Smooth switching, shifted force and splining of pair potentials

Conventions

A pair potential φ(r) is a function of the separation r. Its radial force is −φ′(r), positive when repulsive. A prime denotes the derivative with respect to a function's own argument. A function is Cⁿ if it and its first n derivatives are continuous. Each potential to be cut off or joined is taken to be C² for r > 0.

Results

Switch. On a window r_s ≤ r ≤ r_c put Δ = r_c − r_s and x = (r − r_s)/Δ. The polynomial of lowest degree that passes from 1 to 0 with zero slope and curvature at both ends is

S(x) = 1 − 10x³ + 15x⁴ − 6x⁵.  (1)

With S = 1 for x < 0 and S = 0 for x > 1, the product φS is C² and vanishes beyond r_c.

Added force. The force of φS is −φ′S plus the term

F_add = −φS′/Δ = 30φx²(1 − x)²/Δ.  (2)

Its size at the middle of the window is 15|φ|/(8Δ). This is its peak if φ is constant across the window.

Shifted force. The potential

φ_sf(r) = φ(r) − φ(r_c) − (r − r_c)φ′(r_c)  (3)

for r ≤ r_c, continued by zero, is C¹. Its curvature jumps at r_c unless φ″(r_c) = 0.

Join. A C² bridge from an inner form U at r₁ to an outer form V at r₂ must meet six conditions. For arbitrary end data a polynomial bridge needs six coefficients, and the quintic is unique.

Problem 1. The switching polynomial

Find the polynomial of lowest degree with S(0) = 1, S(1) = 0 and S′ = S″ = 0 at both ends. Find its steepest slope.

Solution. Both S′ and its derivative vanish at x = 0 and x = 1, so S′ contains the factor x²(1 − x)². Since S(0) and S(1) differ, S′ is not identically zero. Hence S′ has degree at least 4, and S has degree at least 5.

At that degree S′ = κx²(1 − x)² with a constant κ. The integral of x²(1 − x)² from 0 to 1 is 1/30, and S(1) − S(0) = −1, so κ = −30:

S′ = −30x²(1 − x)²,  S″ = −60x(1 − x)(1 − 2x).

Integrating S′ from S(0) = 1 gives (1). The product x(1 − x) is largest at x = 1/2, so the steepest slope in the window is S′(1/2) = −15/8. The third derivative is −60 at both ends, so the continued switch is C² but not C³.

Problem 2. The force of a switched potential

Show that φS is C², and bound the peak of the added force.

Solution. Since dx/dr = 1/Δ,

d(φS)/dr = φ′S + φS′/Δ,
d²(φS)/dr² = φ″S + 2φ′S′/Δ + φS″/Δ².

At r_s the product and these two derivatives reduce to φ, φ′ and φ″. At r_c all three vanish. The product is therefore C².

The negative of the first derivative is the force, and its second term is (2). This term has the sign of φ, so switching off a negative tail adds attraction. At the midpoint r_mid it equals 15φ(r_mid)/(8Δ). The peak cannot be smaller in size than this value, and |S′| does not exceed 15/8, so

15|φ(r_mid)|/(8Δ) ≤ max|F_add| ≤ 15 max|φ|/(8Δ),  (4)

with the maxima taken over the window. The bounds coincide for constant φ. As the window narrows about a fixed midpoint with φ(r_mid) ≠ 0, their ratio tends to 1 and the peak grows as 1/Δ.

Problem 3. The shifted force

Add a linear function to φ so that energy and force both vanish at r_c. What changes inside the cutoff?

Solution. Write φ_sf = φ + α + β(r − r_c). Zero value at r_c requires α = −φ(r_c), and zero slope requires β = −φ′(r_c). This is (3). For r < r_c,

−φ′_sf(r) = −φ′(r) + φ′(r_c),  φ″_sf(r) = φ″(r).

The force changes by the constant φ′(r_c) at every separation inside the cutoff, whereas the switch leaves energy and force unchanged below r_s. The curvature jumps from φ″(r_c) to zero at the cutoff.

Problem 4. The six coefficients of a join

Put h = r₂ − r₁ and t = (r − r₁)/h. Find the polynomial P(t) that matches U at r₁ and V at r₂ in value, slope and curvature.

Solution. Each derivative with respect to t brings a factor h, so the end data are

u₀ = U(r₁),  u₁ = hU′(r₁),  u₂ = h²U″(r₁),
v₀ = V(r₂),  v₁ = hV′(r₂),  v₂ = h²V″(r₂).

Take P = c₀ + c₁t + c₂t² + c₃t³ + c₄t⁴ + c₅t⁵. The conditions at t = 0 give

c₀ = u₀,  c₁ = u₁,  c₂ = u₂/2.  (5)

With D₀ = v₀ − u₀ − u₁ − u₂/2, D₁ = v₁ − u₁ − u₂ and D₂ = v₂ − u₂, the conditions at t = 1 read

c₃ + c₄ + c₅ = D₀,
3c₃ + 4c₄ + 5c₅ = D₁,
6c₃ + 12c₄ + 20c₅ = D₂.

The determinant is 2, so there is one solution:

c₃ = 10D₀ − 4D₁ + D₂/2,
c₄ = −15D₀ + 7D₁ − D₂,  (6)
c₅ = 6D₀ − 3D₁ + D₂/2.

By uniqueness, a polynomial of lower degree fails whenever this c₅ is nonzero. Arbitrary data therefore need all six coefficients. The data u₀ = 1, with the other five zero, return the switch (1).

Problem 5. Keeping the join repulsive

Find a sufficient condition for P to decrease throughout the window. Extend the construction to a bridge of the form W = E₀ exp P, where E₀ is a positive unit of energy.

Solution. The quartic P′ can be written as

P′ = b₀(1 − t)⁴ + 4b₁t(1 − t)³ + 6b₂t²(1 − t)² + 4b₃t³(1 − t) + b₄t⁴.

At the ends, P′(0) = b₀, P″(0) = 4(b₁ − b₀), P′(1) = b₄ and P″(1) = 4(b₄ − b₃). Each of the five functions multiplying a coefficient integrates to 1/5 over the window, and P′ integrates to v₀ − u₀. Thus

b₀ = u₁,  b₁ = u₁ + u₂/4,  b₃ = v₁ − v₂/4,  b₄ = v₁,
b₂ = 5(v₀ − u₀) − b₀ − b₁ − b₃ − b₄.  (7)

The five functions are non-negative on the window and sum to 1. If all five coefficients are negative, then P′ < 0 and the force is repulsive throughout.

For the exponential bridge, let U(r₁) and V(r₂) be positive. The value and first two derivatives of a positive function fix those of its logarithm, and conversely. It is therefore enough to apply (5) and (6) to the data

u₀ = ln(U/E₀),  u₁ = hU′/U,  u₂ = h²[U″/U − (U′/U)²]  (8)

at r₁, with v₀, v₁ and v₂ formed in the same way from V at r₂. Because dW/dr = WP′/h and W > 0, the sign test on (7) applies to W as well.

Problem 6. The O–O term of a model silica

Model the O–O pair in SiO₂ by a Buckingham term B and the Coulomb repulsion of two charges qe, where e is the elementary charge:

V = B + Q/r,  B = A exp(−r/ρ) − C₆/r⁶,  Q = q²e²/(4πε₀).

Assume A = 1400 eV, ρ = 0.36 Å, C₆ = 180 eV Å⁶ and q = −1.2. All numbers that follow belong to this model. Show that V has a single barrier, inside which the pair collapses.

Solution. The derivatives are

V′ = −(A/ρ) exp(−r/ρ) + 6C₆/r⁷ − Q/r²,
V″ = (A/ρ²) exp(−r/ρ) − 42C₆/r⁸ + 2Q/r³.

Write r⁷V′ = 6C₆ − G, with G = (A/ρ)r⁷ exp(−r/ρ) + Qr⁵. The function G rises monotonically from zero up to r = 7ρ. From there on it exceeds Q(7ρ)⁵ = 2110 eV Å⁶, which is larger than 6C₆ = 1080 eV Å⁶. Hence V′ changes sign once, from positive to negative.

The root is r_m = 1.46 Å, where V = 19.9 eV. Inside r_m the force is attractive, and V tends to −∞ as r tends to zero. A repulsive join must therefore end at r₂ > r_m.

Problem 7. Joining ZBL to the O–O term

The Ziegler–Biersack–Littmark (ZBL) form for two nuclei of charge Ze is

U = (K/r) Σ wᵢ exp(−λᵢr),  K = Z²e²/(4πε₀),

with λᵢ = dᵢ/a, a = γa₀/(2Zᵖ) and a₀ the Bohr radius. Take its defining constants as assumed parameters: γ = 0.8854, p = 0.23, and

wᵢ = 0.1818, 0.5099, 0.2802, 0.02817;
dᵢ = 3.2, 0.9423, 0.4029, 0.2016.

For Z = 8, join U at r₁ = 0.4 Å to V at r₂ = 1.7 Å so that the result is C² and repulsive. Here U stands for the whole pair energy, so it is matched to V with the Coulomb term included.

Solution. The screening length is a = 0.1452 Å. The derivatives of U are

U′ = −K Σ wᵢ exp(−λᵢr)(λᵢ/r + 1/r²),
U″ = K Σ wᵢ exp(−λᵢr)(λᵢ²/r + 2λᵢ/r² + 2/r³).

The end data are

U(r₁) = 337.7 eV,  U′(r₁) = −2056 eV/Å,  U″(r₁) = 1.571 × 10⁴ eV/Å²,
V(r₂) = 17.19 eV,  V′(r₂) = −15.45 eV/Å,  V″(r₂) = −3.842 eV/Å².

The quintic fitted directly to these energies is C², but at t = 1/4 its force −P′/h is −172 eV/Å, which is attractive. Since the force is repulsive at both ends, this bridge contains a well. Continuity of curvature thus does not ensure repulsion.

Both end energies are positive, so (8) applies. With E₀ = 1 eV, (5) and (6) give

c₀ = 5.8222,  c₁ = -7.9158,  c₂ = 7.9829,
c₃ = -2.4294,  c₄ = -1.1468,  c₅ = 0.5316.

The coefficients (7) are

b₀ = −7.92,  b₁ = −3.92,  b₂ = −1.15,  b₃ = −0.733,  b₄ = −1.17.

All five are negative, so W = E₀ exp P decreases throughout the window. Every term of U′ is negative, and V′ < 0 beyond r₂ because r₂ > r_m. The joined potential is therefore repulsive at every separation, and the collapse is removed.

The quintic fitted directly to the energies passes through a well and over a hump, whereas the exponential bridge W falls steadily to V(r₂), although both meet the same six end conditions. The figure shows the two bridges across the window from r₁ = 0.4 Å to r₂ = 1.7 Å, together with the ZBL form U for Z = 8, from which both start.

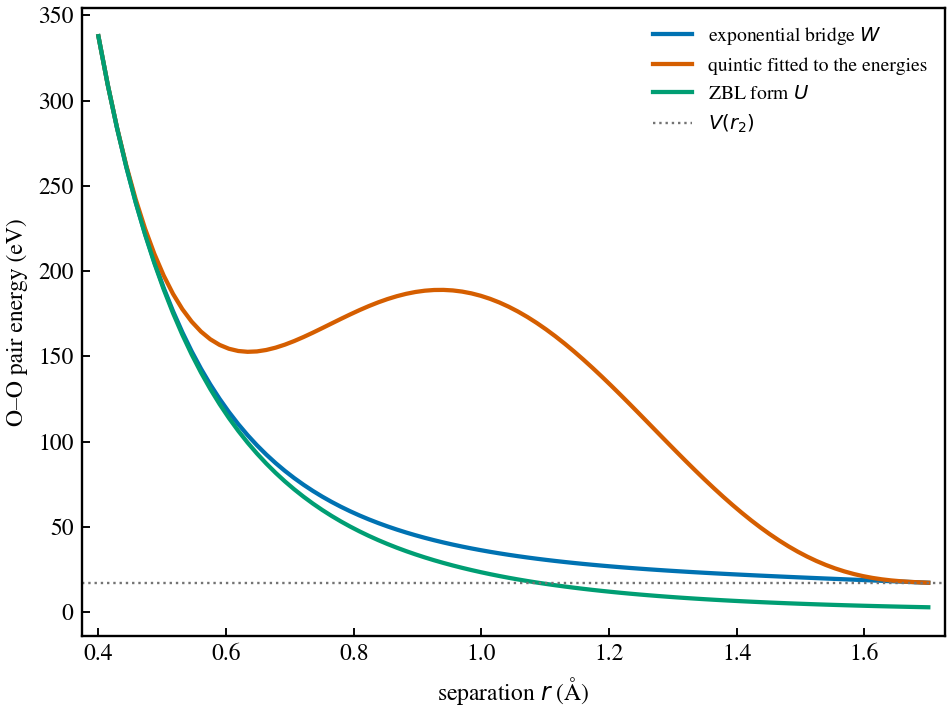

Problem 8. Cutting off the Buckingham tail

Keep the Coulomb term whole and end B at r_c = 6 Å. Compare a switch starting at r_s = 5 Å with the shifted force, and assemble a C² potential.

Solution. At the middle of the window B = −6.18 meV, so the added force there is 15B/(8Δ) = −11.6 meV/Å. It is larger in size than the unswitched force at that point, −B′ = −6.19 meV/Å. Numerical maximisation of the size of (2) gives a peak of 12.0 meV/Å at x = 0.438. This is 1.03 times the lower bound in (4).

The shifted force uses B(r_c) = −3.78 meV and B′(r_c) = 3.63 meV/Å. At a separation of 2.6 Å, where the switch changes nothing, it raises the pair energy by 16.1 meV. At r_c the curvature of the shifted term jumps from −3.88 meV/Å² to zero, so the C² requirement selects the switch.

The assembled O–O potential of the model is

U(r) for r ≤ r₁,
E₀ exp P(t) for r₁ ≤ r ≤ r₂,
B(r)S(x) + Q/r for r ≥ r₂.

Its energy, force and curvature are continuous for all r > 0. If the Coulomb energy is summed separately, the short-range part is this function minus Q/r, which vanishes beyond r_c.